# Appendix: The chemical potential, the Euler relation and the Gibbs–Duhem equation

## Premises and conventions

A single homogeneous phase contains $r$ components whose amounts $n_1,\dots,n_r$, in moles, can be varied independently. Its equilibrium states are described by the internal energy $U(S,V,n_1,\dots,n_r)$, where $S$ is the entropy and $V$ the volume. Three premises are used.

1. $U$ is twice continuously differentiable.
2. $U$ is homogeneous of first degree: for every $\lambda>0$,
$$U(\lambda S,\lambda V,\lambda n_1,\dots,\lambda n_r)=\lambda\,U(S,V,n_1,\dots,n_r). \tag{1}$$
3. At fixed amounts, the matrix of second derivatives of $U$ with respect to $S$ and $V$ is positive definite, and the permitted pairs $(S,V)$ form an open convex set.

Temperature, pressure and chemical potentials are defined by
$$T=\left(\frac{\partial U}{\partial S}\right)_{V,n},\qquad P=-\left(\frac{\partial U}{\partial V}\right)_{S,n},\qquad \mu_i=\left(\frac{\partial U}{\partial n_i}\right)_{S,V,n_{j\ne i}}. \tag{2}$$
The subscript $n$ means that all amounts are fixed, and $n_{j\ne i}$ that all amounts except $n_i$ are fixed. The total differential of $U$ is therefore
$$dU=T\,dS-P\,dV+\sum_i\mu_i\,dn_i. \tag{3}$$

By premise 3, $U$ is strictly convex in $(S,V)$ at fixed amounts. Hence $T$ increases strictly with $S$ at fixed $V$, $P$ decreases strictly with $V$ at fixed $S$, and the map from $(S,V)$ to $(T,P)$ is one-to-one with a differentiable inverse. Together with the amounts, each of the pairs $(S,P)$, $(T,V)$ and $(T,P)$ can thus serve as a set of independent variables.

## Four equivalent definitions

The enthalpy, the Helmholtz energy and the Gibbs energy are
$$H=U+PV,\qquad F=U-TS,\qquad G=U+PV-TS. \tag{4}$$

Differentiating each by the product rule and inserting (3) gives
$$\begin{aligned}
dH&=dU+P\,dV+V\,dP=T\,dS+V\,dP+\sum_i\mu_i\,dn_i,\\
dF&=dU-T\,dS-S\,dT=-S\,dT-P\,dV+\sum_i\mu_i\,dn_i,\\
dG&=dH-T\,dS-S\,dT=-S\,dT+V\,dP+\sum_i\mu_i\,dn_i.
\end{aligned} \tag{5}$$

In each line the differentials on the right belong to independent variables, so their coefficients are the partial derivatives. The coefficient of $dn_i$ is the same in (3) and in all three lines of (5):
$$\mu_i=\left(\frac{\partial U}{\partial n_i}\right)_{S,V,n_{j\ne i}}=\left(\frac{\partial H}{\partial n_i}\right)_{S,P,n_{j\ne i}}=\left(\frac{\partial F}{\partial n_i}\right)_{T,V,n_{j\ne i}}=\left(\frac{\partial G}{\partial n_i}\right)_{T,P,n_{j\ne i}}. \tag{6}$$

The chain rule shows how the change of fixed variables is compensated. For $F$, the entropy varies with $n_i$ at fixed $T$ and $V$, and
$$\left(\frac{\partial F}{\partial n_i}\right)_{T,V,n_{j\ne i}}=T\left(\frac{\partial S}{\partial n_i}\right)_{T,V,n_{j\ne i}}+\mu_i-T\left(\frac{\partial S}{\partial n_i}\right)_{T,V,n_{j\ne i}}=\mu_i .$$

## Euler relation

Differentiate (1) with respect to $\lambda$ at fixed $S$, $V$ and $n_i$, then set $\lambda=1$. The chain rule on the left produces the derivatives (2), each multiplied by its own variable, and the right side gives $U$:
$$U=TS-PV+\sum_i\mu_i n_i. \tag{7}$$

Inserting (7) into the definition of $G$ in (4) cancels $TS$ and $PV$:
$$G=\sum_i n_i\mu_i. \tag{8}$$

## Gibbs–Duhem equation

The total differential of (7) is
$$dU=T\,dS+S\,dT-P\,dV-V\,dP+\sum_i\mu_i\,dn_i+\sum_i n_i\,d\mu_i .$$
Subtracting (3) leaves
$$S\,dT-V\,dP+\sum_i n_i\,d\mu_i=0. \tag{9}$$
The $r+2$ intensive variables $T,P,\mu_1,\dots,\mu_r$ of the phase therefore cannot all be varied independently.

## Partial molar quantities

Differentiating (1) with respect to $S$ gives $\lambda\,T(\lambda S,\lambda V,\lambda n)=\lambda\,T(S,V,n)$, so $T$ is unchanged when the system is scaled. Differentiation with respect to $V$ gives the same result for $P$.

Let $Z$ be an extensive function of state, that is, one which is multiplied by $\lambda$ when $S$, $V$ and all amounts are multiplied by $\lambda$. Since this scaling leaves $T$ and $P$ unchanged, $Z$ expressed in the variables $T,P,n_i$ satisfies
$$Z(T,P,\lambda n_1,\dots,\lambda n_r)=\lambda\,Z(T,P,n_1,\dots,n_r). \tag{10}$$

Let $Z$ be twice continuously differentiable in these variables, and define its partial molar quantities by
$$Z_i=\left(\frac{\partial Z}{\partial n_i}\right)_{T,P,n_{j\ne i}}.$$
Differentiating (10) with respect to $\lambda$ at $\lambda=1$ yields
$$Z=\sum_i n_iZ_i. \tag{11}$$

At fixed $T$ and $P$, the definition of $Z_i$ gives $dZ=\sum_i Z_i\,dn_i$, whereas (11) gives $dZ=\sum_i Z_i\,dn_i+\sum_i n_i\,dZ_i$. The difference of the two expressions vanishes. Division by $n=\sum_i n_i$, with mole fractions $x_i=n_i/n$, gives
$$\sum_i x_i\,dZ_i=0\qquad(T,P\ \text{fixed}). \tag{12}$$

For $Z=G$, (6) shows that $G_i=\mu_i$, and (12) agrees with (9) at $dT=dP=0$. The partial molar enthalpy is a different quantity: differentiating $G=H-TS$ at fixed $T$ and $P$ gives $\mu_i=H_i-TS_i$. The enthalpy derivative equal to $\mu_i$ in (6) is taken at fixed $S$ and $P$.

## Binary solution

Differentiating (10) with respect to $n_i$ shows that $Z_i$ is unchanged when all amounts are scaled. At fixed $T$ and $P$, the chemical potentials of a Cu–Ni solution therefore depend on the single variable $x=x_{\mathrm{Ni}}$, with $x_{\mathrm{Cu}}=1-x$. For $0<x<1$, (12) with $Z=G$ becomes
$$\frac{d\mu_{\mathrm{Cu}}}{dx}=-\frac{x}{1-x}\,\frac{d\mu_{\mathrm{Ni}}}{dx}. \tag{13}$$

Let $\Delta$ denote the change from $x_1$ to $x_2>x_1$. Integration gives
$$\Delta\mu_{\mathrm{Cu}}=-\int_{x_1}^{x_2}\frac{x}{1-x}\,\frac{d\mu_{\mathrm{Ni}}}{dx}\,dx. \tag{14}$$

The factor $x/(1-x)$ has the positive derivative $1/(1-x)^2$, so on the interval it lies between its values at $x_1$ and $x_2$. If $\mu_{\mathrm{Ni}}$ does not decrease with $x$ there, multiplying these bounds by $d\mu_{\mathrm{Ni}}/dx\ge0$ and integrating gives
$$-\frac{x_2}{1-x_2}\,\Delta\mu_{\mathrm{Ni}}\;\le\;\Delta\mu_{\mathrm{Cu}}\;\le\;-\frac{x_1}{1-x_1}\,\Delta\mu_{\mathrm{Ni}}. \tag{15}$$
A change of $\mu_{\mathrm{Ni}}$ measured between two compositions thus bounds the change of $\mu_{\mathrm{Cu}}$.

## Numerical illustration: liquid Cu–Ni

Take liquid Cu–Ni as a single homogeneous phase at 1800 K and fixed pressure. Its nickel fraction is raised from $x_1=$ 0.40 to $x_2=$ 0.42. As an illustrative reading, let the measured change be $\Delta\mu_{\mathrm{Ni}}=$ 600 J/mol. With $\mu_{\mathrm{Ni}}$ not decreasing on the interval, (15) places $\Delta\mu_{\mathrm{Cu}}$ between −434 J/mol and −400 J/mol.

A single value within these bounds follows from an assumed regular-solution form,
$$\mu_{\mathrm{Ni}}=\mu_{\mathrm{Ni}}^\circ+RT\ln x+\Omega(1-x)^2,$$
where $R$ is the gas constant, and $\mu_{\mathrm{Ni}}^\circ$ and $\Omega$ do not depend on $x$. Taking the difference between the two compositions and solving for $\Omega$ gives
$$\Omega=\frac{RT\ln(x_2/x_1)-\Delta\mu_{\mathrm{Ni}}}{(1-x_1)^2-(1-x_2)^2},$$
which is 5.52 kJ/mol for this reading. Because $\Omega>0$, the slope $d\mu_{\mathrm{Ni}}/dx=RT/x-2\Omega(1-x)$ is on the whole interval at least $RT/x_2-2\Omega(1-x_1)=$ 29.0 kJ/mol. This is positive, so the model meets the condition for (15).

Inserting the slope into (14) turns the integrand, including the leading minus sign, into $-RT/(1-x)+2\Omega x$. Integration gives
$$\Delta\mu_{\mathrm{Cu}}=RT\ln\frac{1-x_2}{1-x_1}+\Omega\,(x_2^2-x_1^2).$$
The model value is $\Delta\mu_{\mathrm{Cu}}=$ −417 J/mol, which lies within the bounds: the rise of $\mu_{\mathrm{Ni}}$ is accompanied by a fall of $\mu_{\mathrm{Cu}}$.

The regular-solution value of $\Delta\mu_{\mathrm{Cu}}$ is compared with the two bounds of (15) as the final fraction $x_2$ is varied, with $T=$ 1800 K, $x_1=$ 0.40 and $\Omega=$ 5.52 kJ/mol held fixed. The bounds are evaluated with the model's own $\Delta\mu_{\mathrm{Ni}}$, and the model is continued beyond the composition of the reading. The model curve stays between the bounds, which lie close together for a small step in composition and move apart as the step grows.

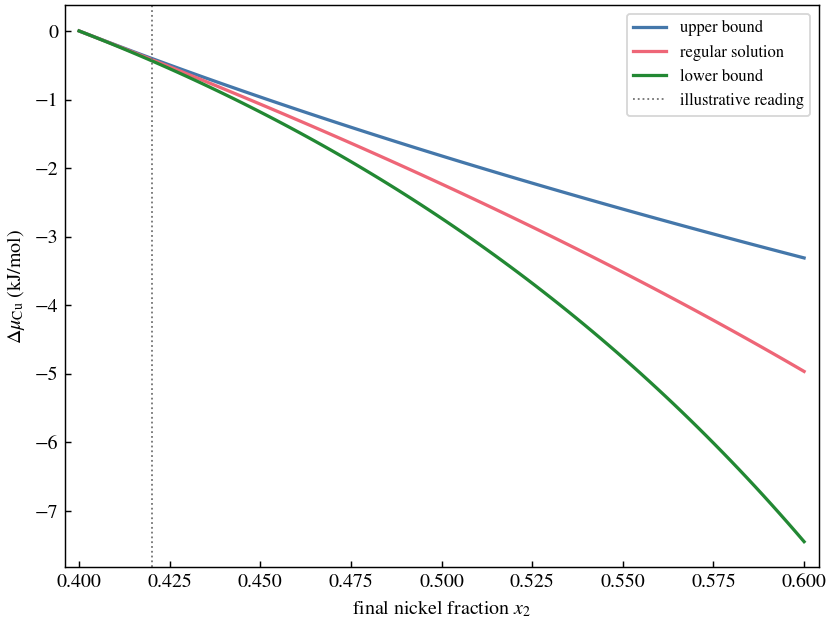

